A classical electron circles a fixed point nucleus of charge 1 on a very elongated ellipse. This is a model orbit, not a quantum state, with relativity left out. A time-reversible leapfrog scheme follows it from pericentre, the nearest point, in 200 steps per revolution. The steps are short in time near the nucleus and long far away, and the program adds up the elapsed time as it goes.

At each step the blue curve compares the computed position with the point of the same phase on the true ellipse. The red curve stays on the true ellipse: it gives the distance between that same-phase point and the place where the electron should be at the time shown by the program's clock.

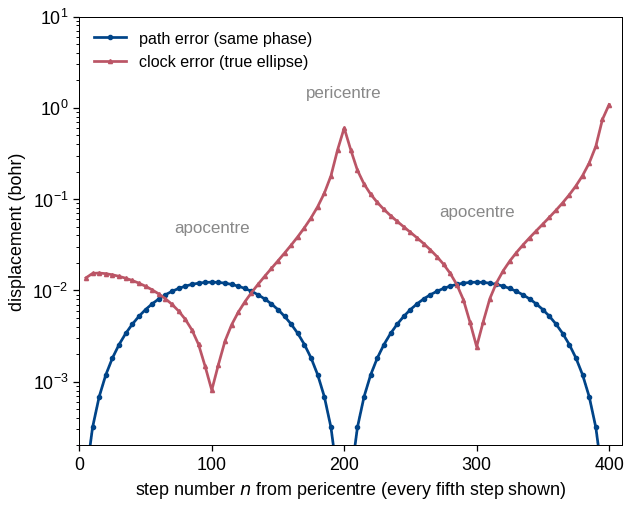

**Exercise**

Call the clock's accumulated time error its *slip*. Two explanations are proposed for how it builds up:

- **Burst:** the clock slips only within about 20 steps of pericentre, equally on the way in and on the way out. Elsewhere it keeps perfect time.
- **Spread:** the clock slips all along the orbit, including the far part.

1. Plan a test that uses two points of the red curve and needs no value for the electron's speed. State what each explanation predicts. Would the two apocentres do?
2. Carry out the test.
3. The speed is 0.10 atomic units at $n=50$ and $n=150$, 0.0050 at apocentre and 2.0 at pericentre. What fraction of one revolution's slip arises between $n=50$ and $n=150$? What, then, makes the red peak at $n=200$ so high?

**Solution**

**1. The plan.** For a small slip $\tau$, the electron is displaced by about $d=v\tau$, where $v$ is its local speed. Two points with equal speed therefore let us compare slips by comparing heights. Steps at equal distances on either side of an apocentre have this property, because the ellipse is symmetric.

Choose $n=50$ and $n=150$. Both lie outside the supposed burst region, with no pericentre passage between them. Burst predicts equal heights. Spread predicts a greater height at $n=150$; if every step contributed equally, it would be three times as great.

The apocentres also have equal speeds, but they are a poor choice. The run starts in the middle of a passage, so under Burst the electron has completed half a passage by $n=100$ and one and a half by $n=300$. The predicted ratio is 3. Equal slip per step also gives $300/100=3$. Compare the two red minima: their ratio fits both accounts, so it cannot decide.

**2. The test.** The red curve is not symmetric about $n=100$. It stands at about 0.011 bohr at $n=50$ and about 0.021 bohr at $n=150$, nearly twice as high. Burst fails: the clock also slips in the far part of the orbit.

One check is needed, because a distance has no sign. Could the slip have passed through zero at the sharp minimum between these points? Divide each height by its speed:

| $n$ | $d$ (bohr) | $v$ (a.u.) | $\tau=d/v$ (a.u.) |
|---:|---:|---:|---:|
| 50 | 0.011 | 0.10 | 0.11 |
| 100 | 0.0008 | 0.0050 | 0.16 |
| 150 | 0.021 | 0.10 | 0.21 |

The slip rises evenly through these three points. The minimum marks a slow electron, not a clock that has corrected itself.

**3. The share and the peak.** Half a revolution produces a slip of 0.16, so by symmetry a full one produces 0.32. The steps from 50 to 150 contribute $0.21-0.11=0.10$, and

$$\frac{0.10}{0.32}\approx 0.3 .$$

Half of the steps thus produce roughly a third of the slip. It is spread around the orbit, but not evenly: a step in the half nearer pericentre contributes, on average, about twice as much as one in the far half.

From $n=100$ to $n=200$ the slip only doubles, while the speed grows by a factor of $2.0/0.0050=400$. The peak is therefore mainly the work of speed. The estimate $2.0\times0.32=0.64$ bohr lies slightly above the plotted peak, since the electron turns and slows during the slip, which shortens the straight-line distance. At the same step the blue curve has dropped out of the plot: the computed point lies almost exactly on the true ellipse, but the clock assigns it the wrong time.